# Reading a solvus backwards: copper in aluminium against Al₂Cu

The table lists the copper content of fcc aluminium in equilibrium with Al₂Cu. The readings were made for this exercise and rounded as data are. Here $x$ is the atomic fraction of Cu in the solid solution.

| $T$ (K) | $x$ (at.%) |
|---|---|
| 600 | 0.27 |
| 650 | 0.51 |
| 700 | 0.85 |
| 750 | 1.39 |
| 800 | 2.06 |

Each $x$ carries an independent random error with a relative standard deviation $r$ = 3 %, rounding included. A second datum, also made for the exercise, is the formation enthalpy of Al₂Cu from fcc Al and fcc Cu: $\Delta H_f$ = −46.0 ± 1.5 kJ per mole of formula units. Its error is independent of the solvus errors.

The task is to find the enthalpy and entropy that control the solubility, and then the enthalpy of copper dissolved in aluminium. Cover the text below each question until you have an answer.

## 1. From equilibrium to a straight line

Take a general line compound A$_m$B$_n$, with A the solvent and B the solute. Pressure is constant. The pure solids A and B are the reference states, and the compound has fixed composition.

**Stop and predict.** Which combination of chemical potentials must equal the Gibbs energy of one formula unit?

Moving $m$ atoms of A and $n$ atoms of B between the phases must leave the total Gibbs energy stationary, so

$$m\mu_A+n\mu_B=G(\mathrm{A}_m\mathrm{B}_n).$$

Let the solute obey Henry's law over the range of the data: $\mu_B=\mu_B^\circ+RT\ln(\gamma_B^\infty x)$, with $\gamma_B^\infty$ dependent on $T$ but not on $x$. The Gibbs–Duhem equation then makes the activity coefficient of A independent of $x$. It equals 1 for pure A, so $\mu_A=\mu_A^\circ+RT\ln(1-x)$.

With $\Delta G_f=G(\mathrm{A}_m\mathrm{B}_n)-m\mu_A^\circ-n\mu_B^\circ$, the equilibrium condition becomes

$$\ln x+\frac mn\ln(1-x)=\frac{\Delta G_f}{nRT}-\ln\gamma_B^\infty .$$

As $x\to0$, the term in $\ln(1-x)$ tends to zero, which leaves the dilute form

$$\ln x=\frac{\Delta G_f}{nRT}-\ln\gamma_B^\infty .$$

**Stop and predict.** Which enthalpy sets the slope against $1/T$: that of the solute, that of the compound, or a combination?

Write $\Delta G_f=\Delta H_f-T\Delta S_f$ and $RT\ln\gamma_B^\infty=H_B^\infty-TS_B^{\infty}$. Here $H_B^\infty$ is the partial molar enthalpy of B at infinite dilution relative to pure B, and $S_B^\infty$ is the corresponding entropy without its configurational part $-R\ln x$. Take these enthalpies and entropies as constant over the temperature range. Then

$$\ln x=b-\frac{Q}{RT},\qquad Q=H_B^\infty-\frac{\Delta H_f}{n},\qquad Rb=S_B^\infty-\frac{\Delta S_f}{n}.$$

Thus $Q$ is the enthalpy of dissolving the compound, per mole of B. The intercept gives the non-configurational entropy of that same process. It contains the formation entropy of the compound as well as the entropy of the solute.

**Stop and predict.** What changes if the second phase is pure B in its reference structure?

Set $m=0$, $n=1$ and $\Delta G_f=0$. The slope becomes $-H_B^\infty/R$ and the intercept $S_B^\infty/R$. The element is a special case of the line compound.

For Al₂Cu, $m=2$ and $n=1$.

## 2. A first fit

Let $u=1/T$, $y=\ln x$ and $\theta=Q/R$. The line is $y=b-\theta u$.

| $10^3u$ (K⁻¹) | $y=\ln x$ |
|---|---|
| 1.667 | -5.915 |
| 1.538 | -5.279 |
| 1.429 | -4.768 |
| 1.333 | -4.276 |
| 1.250 | -3.882 |

**Stop and predict.** The relative error of $x$ is the same in every row. Should the points have equal weights when $\ln x$ is fitted?

To first order, $\delta(\ln x)=\delta x/x$. Every $y$ therefore has the standard deviation $r$, and the weights are equal. With bars for means over the $N=5$ points and $S=\sum_i(u_i-\bar u)^2$, least squares gives

$$\theta=-\frac{\sum_i(u_i-\bar u)\,y_i}{S},\qquad b=\bar y+\theta\bar u .$$

The first estimates are $Q_0$ = 40.56 kJ/mol and $b_0$ = 2.22.

## 3. How random errors reach the parameters

**Stop and predict.** Would the same five measurements fix $Q$ better if they were spread over a wider range of $1/T$?

The slope is a weighted sum of the readings, with weights $-(u_i-\bar u)/S$. Independent errors add in squares, so

$$\sigma_\theta^2=r^2\sum_i\frac{(u_i-\bar u)^2}{S^2}=\frac{r^2}{S}.$$

A wider spread raises $S$ and lowers the error. In the intercept, the weight of reading $i$ is $1/N-\bar u(u_i-\bar u)/S$. The cross terms vanish because $\sum_i(u_i-\bar u)=0$, and

$$\sigma_b^2=r^2\left(\frac1N+\frac{\bar u^2}{S}\right),\qquad \mathrm{cov}(b,\theta)=\frac{r^2\bar u}{S}.$$

The numbers are $\sigma_Q=R\sigma_\theta$ = 0.76 kJ/mol and $\sigma_b$ = 0.13. The correlation coefficient of $b$ and $\theta$ is 0.995: a fit that errs towards a high enthalpy tends to err towards a high entropy too.

## 4. Putting the solvent term back

The first fit dropped $2\ln(1-x)$.

**Stop and predict.** Did that make $Q_0$ too large or too small?

Define $w=\ln x+2\ln(1-x)$. Under Henry's law, $w=b-\theta u$ without the dilute limit. Differentiation gives

$$\frac{dw}{d\ln x}=1-\frac{2x}{1-x}=\frac{1-3x}{1-x},\qquad\text{so}\qquad \frac{d\ln x}{du}=-\theta\,\frac{1-x}{1-3x}.$$

For $0<x<1/3$ the last fraction exceeds 1. With $\theta>0$, the plot of $\ln x$ is therefore steeper than the line with slope $-\theta$, and $Q_0$ is too large.

Repeating the fit with $w_i$ in place of $y_i$ gives

- $Q$ = 39.86 kJ/mol,
- $b$ = 2.08, hence $Rb$ = 17.3 J/(mol K).

The enthalpy has dropped by 0.70 kJ/mol. This shift is more than half of $\sigma_Q$ but less than $\sigma_Q$ itself. It is a systematic effect, so repeated readings at the same temperatures would not average it away.

The errors of Section 3 can be kept as upper bounds. The standard deviation of $w_i$ is $r(1-3x_i)/(1-x_i)$, which is smaller than $r$ for these compositions, and $b$ and $\theta$ are still linear in the ordinates.

All five residuals $w_i-b+\theta u_i$ are smaller in magnitude than $r$. At the stated error level, the readings give no reason to add curvature to the model.

The five points lie close to one falling straight line, with no clear bend. They are the values $w_i$ from the solvus readings, plotted against $10^3u$; the line is the fit $w=b-\theta u$ with $Q=R\theta$ = 39.86 kJ/mol and $b$ = 2.08.

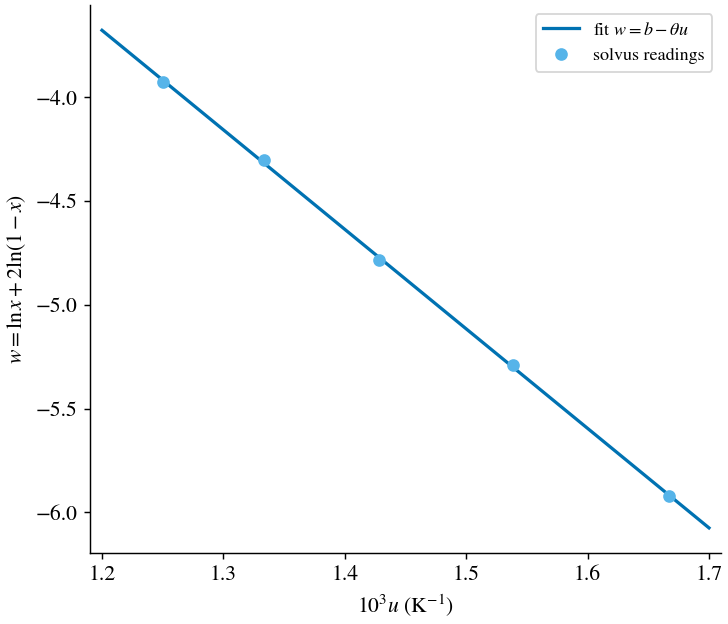

## 5. Separating the solute from the compound

**Stop and predict.** Can the solvus alone tell whether copper dissolves in aluminium with release or uptake of heat?

It cannot: the slope contains the difference $H_{\rm Cu}^\infty-\Delta H_f$. The second datum separates the two:

$$H_{\rm Cu}^\infty=Q+\Delta H_f,\qquad \sigma_H^2=\sigma_Q^2+\sigma_f^2,$$

where $\sigma_f$ is the standard deviation of $\Delta H_f$. The errors add in squares because they are independent. The result is

$$H_{\rm Cu}^\infty = \text{sum of a positive and a negative term}$$

= -6.1 ± 1.7 kJ/mol.

The value lies more than three standard errors below zero. For these made-up data, fcc copper dissolves in aluminium with release of heat, while Al₂Cu dissolves with uptake of heat.

The relative error of $H_{\rm Cu}^\infty$ is more than ten times that of $Q$, because two terms of opposite sign nearly cancel while their errors do not.

The intercept cannot be split in the same way. It contains $S_{\rm Cu}^\infty-\Delta S_f$, and no value of $\Delta S_f$ has been given.

## 6. A thermometer that reads high

Suppose every listed temperature is too high by the same small amount $\delta$.

**Stop and predict.** Does a constant offset in $T$ cancel from the slope?

The true reciprocal temperature is $1/(T-\delta)\approx u+\delta u^2$ to first order. The readings then follow $w=b-\theta u-\theta\delta u^2$, and fitting a line against the listed $u$ gives

$$\theta_{\rm fit}=\theta(1+\kappa\delta),\qquad \kappa=\frac{\sum_i(u_i-\bar u)u_i^2}{S}.$$

The offset does not cancel. Here $\kappa$ is positive, so a thermometer that reads high makes $Q$ too large. For an assumed offset of 2 K the excess is 0.23 kJ/mol, which is less than the random error $\sigma_Q$.

## 7. Using the parameters together

Extend the model to 500 K, with the same constant enthalpies and entropies and with Al₂Cu still the second phase.

**Stop and predict.** If $\sigma_b$ and $\sigma_\theta$ are combined as though independent, is the error of the predicted $w$ too large or too small?

For $w=b-\theta u$ the covariance enters with a minus sign:

$$\sigma_w^2=\sigma_b^2+u^2\sigma_\theta^2-2u\,\mathrm{cov}(b,\theta)
=r^2\left[\frac1N+\frac{(u-\bar u)^2}{S}\right].$$

This gives $\sigma_w$ = 0.052. Without the covariance the answer would be 0.225, more than four times as large.

Solving $x(1-x)^2=e^{w}$ on the branch $x<1/3$ gives a predicted solubility of 0.0547 at.%. From Section 4, its relative standard error is $\sigma_w(1-x)/(1-3x)$ = 5.2 %. This covers the random errors of the readings within the model.

## What the data yielded

| Quantity | Value | Standard error from the stated random errors |
|---|---|---|
| $Q$, dissolving Al₂Cu, per mole of Cu (kJ/mol) | 39.9 | 0.8 |
| $Rb$, non-configurational entropy of the same process (J/(mol K)) | 17.3 | 1.1 |
| $H_{\rm Cu}^\infty$, relative to fcc Cu (kJ/mol) | -6.1 | 1.7 |

These values rest on Henry's law, a compound of fixed composition, and enthalpies and entropies that are constant over the temperature range.